# Width of an adhesion-limited wrinkle

A sheet that is longer than the substrate beneath it can store the excess length by lifting off along a narrow ridge, a wrinkle. Widening the wrinkle lowers its bending energy but detaches more of the sheet. For a sheet of bending stiffness $B$ and adhesion energy $G$ that stores an excess length $D$, the premises below lead to a raised-cosine profile of base width

$$
L_* = \left(\frac{8\pi^2 B D}{G}\right)^{1/3}. \tag{1}
$$

The derivation first finds the shape of least energy at a fixed width and then minimises over the width.

## Premises and conventions

1. **Geometry.** The wrinkle is straight and uniform along its ridge. The coordinate $x$ runs along the substrate, across the ridge, and $w(x)$ is the height of the sheet above its adhered position. The sheet is detached for $|x|<L/2$, and $w=0$ elsewhere. Thus $L$ is the full base width, measured along the substrate. Energies and forces are per unit length of ridge, and a prime denotes $d/dx$.
2. **Substrate.** The substrate is flat and rigid, and the sheet cannot enter it: $w\ge 0$.
3. **Bending.** The sheet is a linearly elastic thin plate that is flat when unstressed. At curvature $\kappa$ it stores the energy $B\kappa^2/2$ per unit area, so $B$ has the unit of energy.
4. **Adhesion.** Detaching a unit area of sheet costs the work $G$, whatever the gap. No distributed load acts on the detached part.
5. **Free sliding.** The substrate exerts no tangential force. The adhered parts can feed length into the wrinkle at no cost, and they are long enough for the two edges to move freely.
6. **No stretching.** The sheet keeps its length. The excess length $D$, defined as the arc length of the detached part minus $L$, is therefore fixed when the shape or the width varies.
7. **Shallow profile.** The slope satisfies $|w'|\ll 1$, and each quantity is kept to its leading order in the slope.

Equilibrium means the minimum of the sum of bending and adhesion energy under these premises. Steps 5 and 6 relax premises 7 and 6 in turn, to find the small parameter behind each.

## Step 1: Excess length and energies

An element $dx$ of the base carries the arc length $\sqrt{1+w'^2}\,dx$. Expanding the root by premise 7 gives

$$
D=\int_{-L/2}^{L/2}\left(\sqrt{1+w'^2}-1\right)dx\simeq\frac12\int_{-L/2}^{L/2}w'^2\,dx. \tag{2}
$$

The curvature is $\kappa=w''/(1+w'^2)^{3/2}$. Integrating $B\kappa^2/2$ over the arc length gives the bending energy

$$
U_b=\frac B2\int_{-L/2}^{L/2}\frac{w''^2}{(1+w'^2)^{5/2}}\,dx\simeq\frac B2\int_{-L/2}^{L/2}w''^2\,dx. \tag{3}
$$

The detached part has the arc length $L+D$, so the adhesion cost is $G(L+D)$. The term $GD$ depends on neither the shape nor the width and cannot shift the minimum. The energy to be minimised is then

$$
U=U_b+GL. \tag{4}
$$

A jump in slope would make the integral in (3) diverge. The profile must therefore join the flat parts with continuous height and slope:

$$
w(\pm L/2)=0,\qquad w'(\pm L/2)=0. \tag{5}
$$

## Step 2: The best shape at a fixed width

At fixed $L$ the adhesion term is constant, so the task is to minimise $U_b$ at the given $D$. Expand the slope in a Fourier series on the base:

$$
w'(x)=\sum_{n=1}^{\infty}\left(a_n\cos k_nx+b_n\sin k_nx\right),\qquad k_n=\frac{2\pi n}{L}.
$$

There is no constant term, because the integral of $w'$ over the base equals $w(L/2)-w(-L/2)$, which vanishes by (5). The slope also takes the same value at both edges. Its periodic continuation is therefore continuous, and the series for $w''$ follows by differentiating term by term.

The sines and cosines are orthogonal on the base, and the square of each integrates to $L/2$. Parseval's theorem turns the leading-order forms of (2) and (3) into

$$
D=\frac L4\sum_{n=1}^{\infty}\left(a_n^2+b_n^2\right),\qquad
U_b=\frac{BL}{4}\sum_{n=1}^{\infty}k_n^2\left(a_n^2+b_n^2\right).
$$

Write $k=k_1=2\pi/L$. Since $k_n\ge k$ for every $n$, comparison of the two sums gives

$$
U_b\ge Bk^2D=\frac{4\pi^2BD}{L^2}. \tag{6}
$$

Equality requires all coefficients with $n\ge2$ to vanish. The slope at the edges is then $-a_1$, so (5) forces $a_1=0$. Putting $b_1=-s$ leaves $w'=-s\sin kx$. One integration with $w(\pm L/2)=0$ yields the raised cosine

$$
w(x)=\frac A2\left(1+\cos\frac{2\pi x}{L}\right),\qquad A=\frac{sL}{\pi}. \tag{7}
$$

Premise 2 selects $s>0$, and with this sign $w\ge0$ holds across the base. Here $A$ is the crest height and $s$ is the largest slope. The profile meets every constraint and attains the lower bound (6), so it is the shape of least energy. Its height is $A/2$ at $x=\pm L/4$, which makes the full width at half height $L/2$.

Inserting (7) directly into (2) and (3) expresses both quantities through the height:

$$
D=\frac12\left(\frac{\pi A}{L}\right)^2\frac L2=\frac{\pi^2A^2}{4L},\qquad
U_b=\frac B2\left(\frac{2\pi^2A}{L^2}\right)^2\frac L2=\frac{\pi^4BA^2}{L^3}. \tag{8}
$$

The first relation fixes the height and the slope once $D$ and $L$ are known:

$$
A=\frac2\pi\sqrt{DL},\qquad s=2\sqrt{\frac DL}. \tag{9}
$$

Substituting this $A$ into the second relation of (8) returns $U_b=4\pi^2BD/L^2$, the bound in (6).

## Step 3: The best width

With the best shape inserted, the energy (4) is a function of the width alone:

$$
U(L)=\frac{4\pi^2BD}{L^2}+GL. \tag{10}
$$

The derivative is taken at fixed $D$, as premise 6 demands, so the height changes with $L$ according to (9). The first two derivatives are

$$
\frac{dU}{dL}=-\frac{8\pi^2BD}{L^3}+G,\qquad
\frac{d^2U}{dL^2}=\frac{24\pi^2BD}{L^4}>0.
$$

The energy is convex and grows without bound both as $L\to0$ and as $L\to\infty$. It therefore has a single stationary point, which is its global minimum. Setting the first derivative to zero gives

$$
L_*^3=\frac{8\pi^2BD}{G},
$$

which is (1). Doubling the width takes eight times the excess length, eight times the stiffness, or one eighth of the adhesion energy.

## Step 4: Consequences of the minimum

**Energy.** At the minimum, $4\pi^2BD=GL_*^3/2$. The bending energy is thus $GL_*/2$, half the adhesion term, and the sum is

$$
U_*=\frac32GL_*=\frac32\left(8\pi^2BG^2D\right)^{1/3}. \tag{11}
$$

Because $U_*\propto D^{1/3}$, sharing a given excess length equally among $n$ separate wrinkles multiplies the energy by $n^{2/3}$. This energy favours merging and selects no finite spacing, so the spacing enters below as an input.

**Height and slope.** Inserting (1) into (9) gives

$$
A_*=\frac2\pi\left(\frac{8\pi^2B}{G}\right)^{1/6}D^{2/3},\qquad
s_*=\left(\frac{8GD^2}{\pi^2B}\right)^{1/6}. \tag{12}
$$

The height grows as $D^{2/3}$ and the width as $D^{1/3}$, so a wrinkle steepens as it takes up length.

**Edge curvature.** From (7), the curvature just inside either edge is $\kappa_e=2\pi^2A/L^2$. This is also the largest magnitude of the curvature, reached again with opposite sign at the crest. Using (9) and then (1),

$$
\frac12B\kappa_e^2=\frac{2\pi^4BA_*^2}{L_*^4}=\frac{8\pi^2BD}{L_*^3}=G. \tag{13}
$$

The edge comes to rest where the bending energy per unit area equals the adhesion energy. Hence $\kappa_e=\sqrt{2G/B}$, independent of $D$. Equation (13) also gives the ratio $G/B$ from the height and width of a wrinkle.

**Compressive force.** Feeding a further length $dD$ into the wrinkle takes the work $P\,dD$, where $P$ is the compressive force in the sheet. Since (10) is stationary in $L$, the change of width contributes nothing at first order, and

$$
P=\frac{dU_*}{dD}=\frac{4\pi^2B}{L_*^2}=\frac{GL_*}{2D}. \tag{14}
$$

The term $GD$ set aside in step 1 would add $G$ to this derivative. That is a fraction $2D/L_*=s_*^2/2$ of $P$ and lies beyond the leading order kept in premise 7. By (14), the force falls as $D^{-2/3}$.

## Step 5: The condition for a shallow profile

Keep one more order of the slope in (2) and (3), using

$$
\sqrt{1+w'^2}-1\simeq\tfrac12w'^2-\tfrac18w'^4,\qquad
(1+w'^2)^{-5/2}\simeq1-\tfrac52w'^2.
$$

The raised cosine can still be used at this order. It makes the leading-order energy stationary at fixed $D$ and $L$, so a relative change of shape of order $s^2$ alters the energy at relative order $s^4$. Over the base, $\sin^4kx$ averages to $3/8$ and $\sin^2kx\cos^2kx$ to $1/8$. Therefore

$$
D\simeq\frac{s^2L}{4}\left(1-\frac{3s^2}{16}\right),\qquad
U_b\simeq\frac{Bk^2s^2L}{4}\left(1-\frac{5s^2}{8}\right).
$$

Dividing the second by the first gives $U_b\simeq Bk^2D\,(1-7s^2/16)$. With $s^2\simeq4D/L$ in the correction, the energy becomes

$$
U\simeq\frac{4\pi^2BD}{L^2}-\frac{7\pi^2BD^2}{L^3}+GL.
$$

Its derivative vanishes when $L^3\simeq L_*^3\,[1-21D/(8L)]$. Taking the cube root to first order,

$$
L\simeq L_*\left(1-\frac{7D}{8L_*}\right). \tag{15}
$$

Premise 7 thus amounts to $D\ll L_*$, and the first correction narrows the wrinkle.

## Step 6: The condition for no stretching

Return to leading order in the slope, and give the sheet a finite in-plane stiffness $Y$, the force per unit length divided by the strain. Let each wrinkle draw on a segment of length $S>L_*$ with a compressive mismatch strain $\varepsilon\ll1$. The available excess length is $D_0=\varepsilon S$.

By free sliding, the compressive force is the same along the whole segment. The part $D_0-D$ that the wrinkle does not store is therefore taken up as a uniform strain $(D_0-D)/S$. The total energy is

$$
W(D)=U_*(D)+\frac{Y\,(D_0-D)^2}{2S}.
$$

By (14), it is stationary when $P=Y(D_0-D)/S$. Let $L_0$ and $P_0$ be the width (1) and the force (14) evaluated at $D_0$, and put $u=D/D_0$. Then $P=P_0u^{-2/3}$, and the condition reads

$$
u^{2/3}(1-u)=\eta,\qquad \eta=\frac{P_0}{Y\varepsilon}. \tag{16}
$$

At a root of (16), the second derivative is

$$
\frac{d^2W}{dD^2}=\frac YS-\frac{2P}{3D}=\frac YS\,\frac{5u-2}{3u},
$$

so a root with $u>2/5$ is a local minimum. For small $\eta$ this root is $u\simeq1-\eta$, and the width is

$$
L=L_0u^{1/3}\simeq L_0\left(1-\frac\eta3\right). \tag{17}
$$

Premise 6 thus amounts to $\eta\ll1$: the strain $P_0/Y$ left in the sheet must be small compared with the mismatch strain. Within premises 1 to 5, equation (1) with $D=\varepsilon S$ holds for $D\ll L_*<S$ and $\eta\ll1$.

## Illustration: few-layer boron nitride on sapphire

Take a model of a few-layer boron nitride film on sapphire, with the sapphire as the rigid, frictionless support. All five parameters below are assumed round values, so the results belong to the model and are not measured properties of either material.

| Assumed parameter | Value |
|---|---|
| Film thickness $t$ | 2 nm |
| Plane-strain modulus $\bar E$ of the film | 800 GPa |
| Adhesion energy $G$ | 0.1 J/m² |
| Compressive mismatch strain $\varepsilon$ | 1 % |
| Length $S$ feeding one wrinkle | 400 nm |

The layers are assumed not to slip over one another, so the film bends as one plate. At a distance $z$ from its midplane the bending strain is $\kappa z$. Integrating the energy density $\bar E\kappa^2z^2/2$ from $-t/2$ to $t/2$ gives $B=\bar Et^3/12$, while a uniform strain gives $Y=\bar Et$. In the model, $B$ is 5.33 × 10⁻¹⁶ J and $Y$ is 1600 N/m. The excess length $D=\varepsilon S$ is 4 nm.

| Quantity | Equation | Model value |
|---|---|---|
| Base width $L_*$ | (1) | 119 nm |
| Crest height $A_*$ | (12) | 13.9 nm |
| Largest slope $s_*$ | (12) | 0.367 |
| Smallest radius of curvature $1/\kappa_e$ | (13) | 51.6 nm |
| Compressive force $P$ | (14) | 1.49 N/m |
| Energy $U_*$ | (11) | 1.78 × 10⁻⁸ J/m |

The wrinkle fits within its segment, $L_*<S$, and its smallest radius of curvature is 26 times the film thickness. With the constant $GD$ restored, the wrinkled state has the energy 1.82 × 10⁻⁸ J/m. This is below the energy $YD_0^2/(2S)$ of the flat, compressed and fully adhered film, 3.20 × 10⁻⁸ J/m, so wrinkling lowers the energy of the model film.

The ratio $D/L_*$ is 0.034, and the slope correction (15) narrows the wrinkle by 2.9 %. The stretching parameter $\eta$ is 0.093. The stable root of (16) is then $u$ = 0.90, which by (17) narrows the wrinkle by 3.4 %. Each correction is less than one twentieth of the adhesion-limited width of 119 nm.

The width follows the cube-root law (1) most closely at intermediate mismatch strain: stretching narrows the wrinkle most at small $\varepsilon$, and the finite slope narrows it most at large $\varepsilon$. The plot shows (1) with $D=\varepsilon S$, the slope-corrected width (15), and the width $L_0u^{1/3}$ from the stable root of (16), with $B$, $Y$ and $G$ held at their model values and $S$ = 400 nm. The two corrections are equal close to the assumed strain of 1 %.

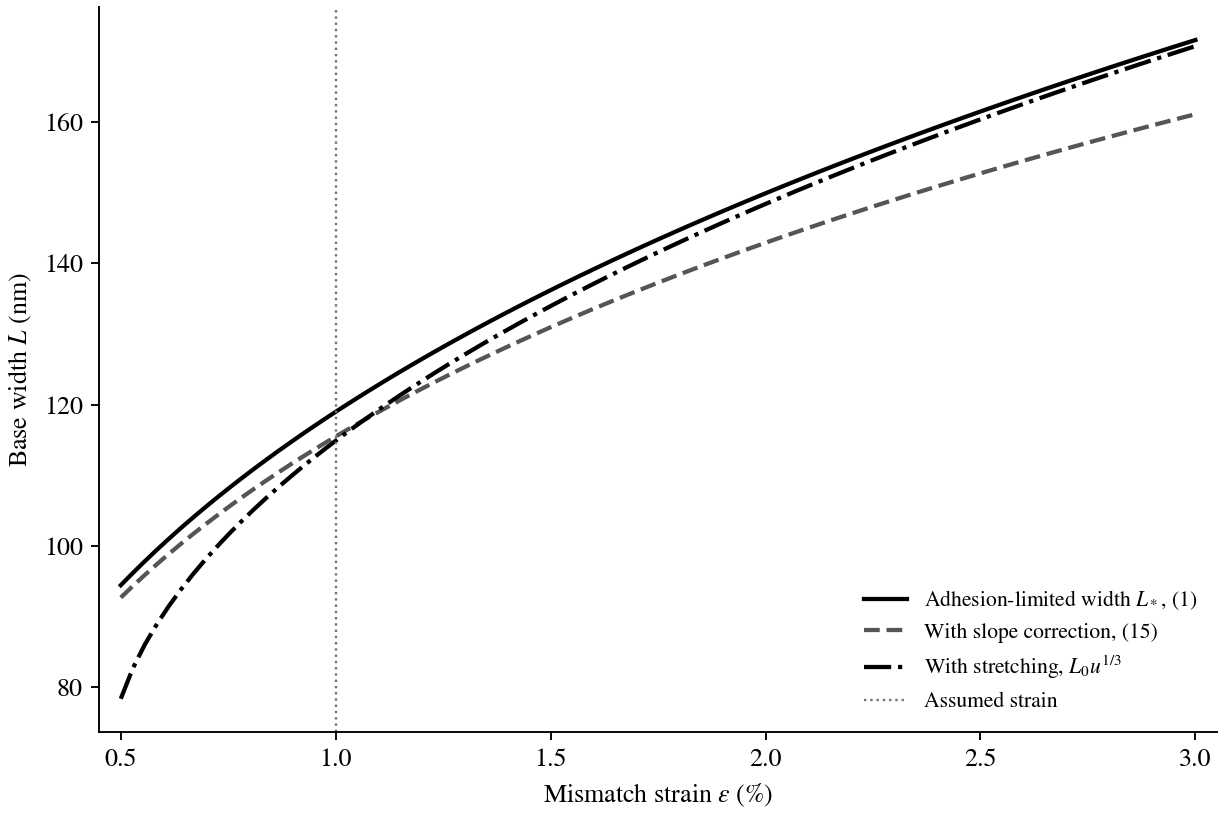

